Wiggling threshold of a stiff cap on soft fins

Geometry and premises

A fin of width w and height H stands on a rigid substrate and carries a cap of the same width and of thickness h. The axis x runs along the line, y across it, and z upward from the foot of the fin. The cap is compressed along x by a stress σ, counted positive in compression. Wiggling is a sideways displacement u(x) of the cap, and the threshold is the stress above which some such displacement lowers the elastic energy. Primes denote d/dx, and ⟨…⟩ is an average along the line.

(a) Both solids are isotropic and linearly elastic, and slopes are small. The line is initially straight, touches no neighbour, is infinitely long and keeps its mean length.

(b) The cap is an Euler–Bernoulli beam with Young's modulus E and Poisson ratio ν, whose axis is placed at z = H. The fin carries no prestress.

(c) The fin is a row of independent vertical strips, each clamped at the substrate and in plane strain (no strain along x). A strip bends across the width without shear. Bending of the fin along the line is not counted.

(d) Twist stores no energy in the cap or the fin, so the cap passes a force to each strip but no moment.

The fin has Young's modulus Y and Poisson ratio ν_u. With zero strain along x and zero stress along y, Hooke's law gives the ratio of vertical stress to vertical strain as E_u = Y/(1 − ν_u²). This is the fin modulus in all that follows. The shear moduli are G = E/[2(1 + ν)] for the cap and G_u = Y/[2(1 + ν_u)] = (1 − ν_u)E_u/2 for the fin.

Problem 1. Which stress loads the cap?

The cap is etched from a blanket film with equal compression σ_f along x and y. Take the fin to leave the cap free to expand across its width. Find σ and the axial force P.

Solution. In the blanket film the elastic compressive strain along x is (σ_f − νσ_f)/E. The etch frees the side faces, and the stress along y drops to zero. The strain along x is unchanged, because the line keeps its length. The stress is now uniaxial and equals E times that strain:

σ = (1 − ν)σ_f,  P = σwh.  (1)

The force P is the same in every cross-section, so the straight line is in equilibrium at any σ. The threshold is a question of the stability of this equilibrium.

Problem 2. How does a fin become a spring?

A sideways force F per unit length of line acts on the top of the fin. Find the deflection v(z) and the stiffness k = F/u, where u = v(H).

Solution. A vertical fibre at distance y from the mid-plane has the strain −y d²v/dz². Integrating E_u y² over the width gives the bending stiffness per unit length of line, D = E_u w³/12. By (d) no moment acts at the top, so the moment at height z is F(H − z) and

D d²v/dz² = F(H − z).

The clamp requires v = dv/dz = 0 at z = 0. Two integrations give v = F(3Hz² − z³)/(6D), and hence u = FH³/(3D). Therefore

k = 3D/H³ = E_u w³/(4H³).  (2)

The profile can be written v = u f(s), with s = z/H and f(s) = (3s² − s³)/2. The top of the fin tilts by the angle 3u/(2H). Since the integral of (d²f/ds²)² from 0 to 1 is 3, the bending energy per unit length is ½(3D/H³)u² = ½ku².

Problem 3. What drives the wiggle if the line cannot lengthen?

Find the energy change per unit length to second order in a periodic displacement u(x), allowing also for a periodic axial displacement a(x) of the cap.

Solution. A piece dx of the cap's axis acquires the length (1 + a′ + ½u′²)dx, to leading order in a′ and u′². Curvature adds the strain −yu″ to a fibre at distance y from the axis. With extension counted positive, the elastic strain is

ε = −σ/E + a′ + ½u′² − yu″.

Integrate ½Eε² over the cross-section. The terms odd in y vanish, and the energy per unit length is

½Ewh(−σ/E + a′ + ½u′²)² + ½Bu″²,  with B = Ehw³/12.  (3)

The width is cubed in B because the cap bends in the horizontal plane. Subtracting the energy of the straight cap leaves

−Pa′ − ½Pu′² + ½Ewh(a′ + ½u′²)² + ½Bu″².

The first term averages to zero, since a is periodic. To second order the third term is ½Ewh a′², which does not involve u and is least for a′ = 0. Adding the energy of the fin gives

ΔU = ½⟨Bu″² − Pu′² + ku²⟩.  (4)

The negative term is stored compression that is released. A wavy axis is longer than a straight one between the same two points, so the cap relaxes without any motion of distant ends.

Problem 4. Where do the threshold and the wavelength come from?

Find the smallest stress at which (4) ceases to be positive, and the wavelength of the displacement for which this happens.

Solution. Fourier components of different wavenumber give no cross terms in the averages of (4), so it suffices to examine u = A cos qx. The squares of sine and cosine average to ½, and

ΔU = ¼A²(Bq⁴ − Pq² + k).  (5)

This vanishes at P = Bq² + k/q². Short waves are costly because they bend the cap. Long waves are costly because they deflect the fin while releasing little compression. To locate the optimum, complete the square:

Bq⁴ − Pq² + k = (√B q² − √k)² + (2√(Bk) − P)q².

For P < 2√(Bk) the right side is positive at every q. For P > 2√(Bk) it is negative at the wavenumber that makes the square vanish. Hence

P_c = 2√(Bk),  q_c = (k/B)^(1/4).  (6)

From (2) and (3), Bk = E E_u h w⁶/(48H³) and k/B = 3E_u/(EhH³). With σ_c = P_c/(wh) and λ = 2π/q_c, the result under premises (a) to (d) is

σ_c = w² √[E E_u/(12hH³)],  (7)

λ = 2π [EhH³/(3E_u)]^(1/4).  (8)

The width is absent from λ because cap and fin are equally wide: B and k both contain w³, which cancels in their ratio. The force P_c keeps the factor w³, and division by the area wh leaves w². Halving the width thus divides the threshold by four at an unchanged wavelength.

A thicker cap raises the critical force as h^(1/2). Its area grows as h, so the critical stress falls as h^(−1/2). Multiplying w, h and H by one common factor leaves σ_c unchanged and multiplies λ by that factor.

At threshold Bq_c⁴ = k, so cap and fin store equal bending energies. It follows that P_c = 2Bq_c², or

σ_c = (2π²/3) E (w/λ)².  (9)

The wavelength at onset therefore fixes the threshold without separate knowledge of E_u, h or H.

Problem 5. How long must the line be?

Replace the infinite line by one of length L whose ends are pinned (u = u″ = 0) and held against axial motion. Bound the rise of the threshold.

Solution. The functions sin(nπx/L), with n = 1, 2, …, meet the end conditions and again give no cross terms in (4). Put m = 2L/λ. Mode n has q/q_c = n/m, so by (5) and (6) it becomes unstable at

P_n/P_c = ½(n²/m² + m²/n²).  (10)

When m is a whole number, the mode n = m reaches P_c itself. As m grows from n to n + 1, P_n rises from P_c while P_(n+1) falls to P_c. The smaller of the two is largest where they cross, at m² = n(n + 1). There

P_n/P_c = ½[n/(n + 1) + (n + 1)/n] = 1 + 1/[2n(n + 1)].

This excess decreases with n. A line at least two wavelengths long has m ≥ 4, and its threshold exceeds (7) by at most 1/40 of that value.

Problem 6. Why sideways rather than up and down?

For the infinite line, compare (7) with the threshold σ_v for vertical wrinkling, in which each strip is stretched or compressed along its height.

Solution. The line is symmetric under y → −y. A product of a sideways and a vertical displacement changes sign under this reflection, so it cannot appear in the energy, and the two modes can be treated separately.

A vertical displacement of the cap strains a strip by that displacement divided by H. The spring constant is then k_v = E_u w/H. The cap now bends through its thickness, with B_v = Ewh³/12. The argument of Problem 4 carries over:

σ_v = 2√(B_v k_v)/(wh) = √[E E_u h/(3H)],  σ_c/σ_v = w²/(2hH).  (11)

Both moduli cancel in the ratio. Within the strip model the sideways mode comes first when w² < 2hH.

Problem 7. What does fin shear change?

Let the strips shear as well as bend, keeping the other premises.

Solution. The shear force is F at every height. In beam theory it is carried by the parabolic stress τ = (3F/2w)(1 − 4y²/w²). Integrating τ²/(2G_u) over width and height gives the energy 3F²H/(5G_u w) per unit length. By Castigliano's theorem its derivative with respect to F is the extra displacement of the top, 6FH/(5G_u w).

This adds to the bending displacement F/k, so k is replaced by k/(1 + δ), where

δ = 6kH/(5G_u w) = 3w²/[5(1 − ν_u)H²].  (12)

By (6), the threshold is multiplied by (1 + δ)^(−1/2) and the wavelength by (1 + δ)^(1/4). Shear thus lowers the threshold and brings the width into the wavelength, both at relative order (w/H)².

Problem 8. What does twist change?

Return to strips without shear and drop premise (d): the cap turns with the top of the fin, and twist stores energy in both. Bracket the new threshold σ_t.

Solution. The deflection is now v(x, z), and the cap turns by the angle θ = ∂v/∂z at z = H. By Saint-Venant's theory of torsion the cap stores ½GJθ′² per unit length, where the torsion constant J of a w × h rectangle is at most wh³/3. In the fin, treated as a thin plate, the shear strain has the magnitude 2|y ∂²v/∂x∂z|. Integration over the width gives the energy ½(G_u w³/3)(∂²v/∂x∂z)² per unit area of the wall.

For the lower bound, note that neither added energy is negative. The profile f of Problem 2 has the least bending energy for a given u, by the principle of minimum potential energy. No displacement can therefore have an energy below (4), and σ_t ≥ σ_c.

For the upper bound, one displacement of negative energy suffices. Try v = u(x) f(z/H), for which θ = 3u/(2H). The integral of (df/ds)² from 0 to 1 is 6/5, so the two twist energies add up to ½Tu′², with

T = 9GJ/(4H²) + 2G_u w³/(5H).

This has the form of the driving term in (4) and replaces P by P − T. The trial displacement with wavenumber q_c has negative energy once P > P_c + T. Dividing by wh and using the bound on J gives

σ_c ≤ σ_t ≤ σ_c + Δσ,  Δσ = 3Gh²/(4H²) + 2G_u w²/(5hH).  (13)

Define the stiffness ratio ρ = √[Eh/(E_u H)]. Dividing Δσ by (7) gives

Δσ/σ_c = 3√3 ρh²/[4(1 + ν)w²] + 2√3 (1 − ν_u)/(5ρ).  (14)

Twist changes the threshold by a small fraction when 1 ≪ ρ ≪ (w/h)². Outside this range, (7) remains the lower end of the bracket (13).

Problem 9. A silicon dioxide cap on spin-on carbon fins

Represent the stack by a model with assumed parameters: E = 70 GPa, ν = 0.2 and a blanket compression σ_f = 500 MPa for the oxide, and Y = 3 GPa and ν_u = 0.3 for the carbon. The results belong to this model. The cap is 10 nm thick and the fins are 150 nm high. Find the wavelength at onset and decide whether lines of width 12, 16, 20 and 24 nm are stable. Then find the smallest stable width, and the greatest stable height at w = 16 nm.

Solution. Equation (1) gives σ = 400 MPa. The derived moduli are E_u = 3.30 GPa, G = 29.2 GPa and G_u = 1.15 GPa. From (8), the wavelength at onset under (a) to (d) is λ = 781 nm for all four widths.

The ratio (11) is largest for the widest line, where it is 0.192. It is below 1, so the sideways mode comes first in each case.

The stiffness ratio is ρ = 1.19, and at w = 16 nm equation (14) gives Δσ/σ_c = 0.91. Both ends of the bracket are therefore listed, from (7) and (13).

w = 12 nm:  σ_c = 109 MPa,  σ_c + Δσ = 250 MPa
w = 16 nm:  σ_c = 193 MPa,  σ_c + Δσ = 369 MPa
w = 20 nm:  σ_c = 302 MPa,  σ_c + Δσ = 522 MPa
w = 24 nm:  σ_c = 435 MPa,  σ_c + Δσ = 709 MPa

For the two narrowest lines σ exceeds the upper end, so they wiggle with or without twist. The 20 nm line wiggles under (a) to (d), but σ lies inside its bracket, which leaves the case with twist undecided. For the 24 nm line σ is below σ_c, and the line is stable. Fin shear is largest for this line, with δ = 0.0219. It lowers the threshold to 430 MPa, which is still above σ.

Setting σ_c = σ in (7) and solving for the width gives the smallest stable width under (a) to (d):

w_min = √σ [12hH³/(E E_u)]^(1/4) = 23.0 nm.

Setting σ_c + Δσ = σ instead gives

w² = [σ − 3Gh²/(4H²)] / [√(E E_u/(12hH³)) + 2G_u/(5hH)],

or w = 16.9 nm. With twist included, lines narrower than this wiggle, and lines wider than w_min are stable.

Setting each end of the bracket (13) equal to σ amounts to finding the two crossings in the figure, which shows σ_c and σ_c + Δσ against the width for the model stack with h = 10 nm and H = 150 nm. The threshold with twist lies between the two curves, which reach the cap stress of 400 MPa at 16.9 nm and 23.0 nm. Between these widths the line wiggles under (a) to (d), but the bracket leaves the case with twist undecided.

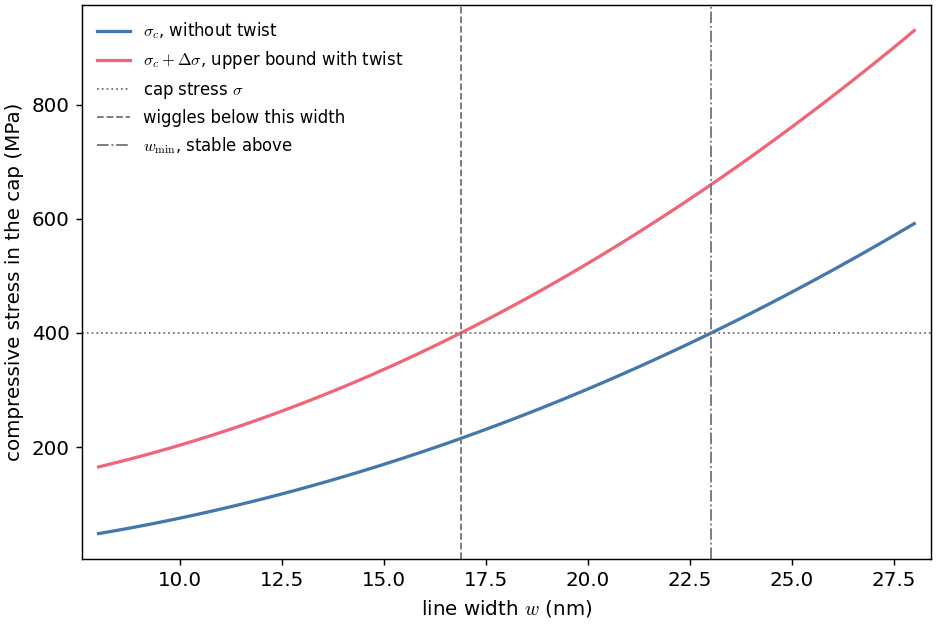

Solving σ_c = σ for the height at w = 16 nm gives

H_max = [E E_u w⁴/(12hσ²)]^(1/3) = 92.4 nm.

By the lower bound in (13), a fin of this width that is lower than H_max is stable against wiggling with or without twist. At fixed cap thickness, moduli and stress, H_max scales as w^(4/3), so halving the width divides it by 2.52.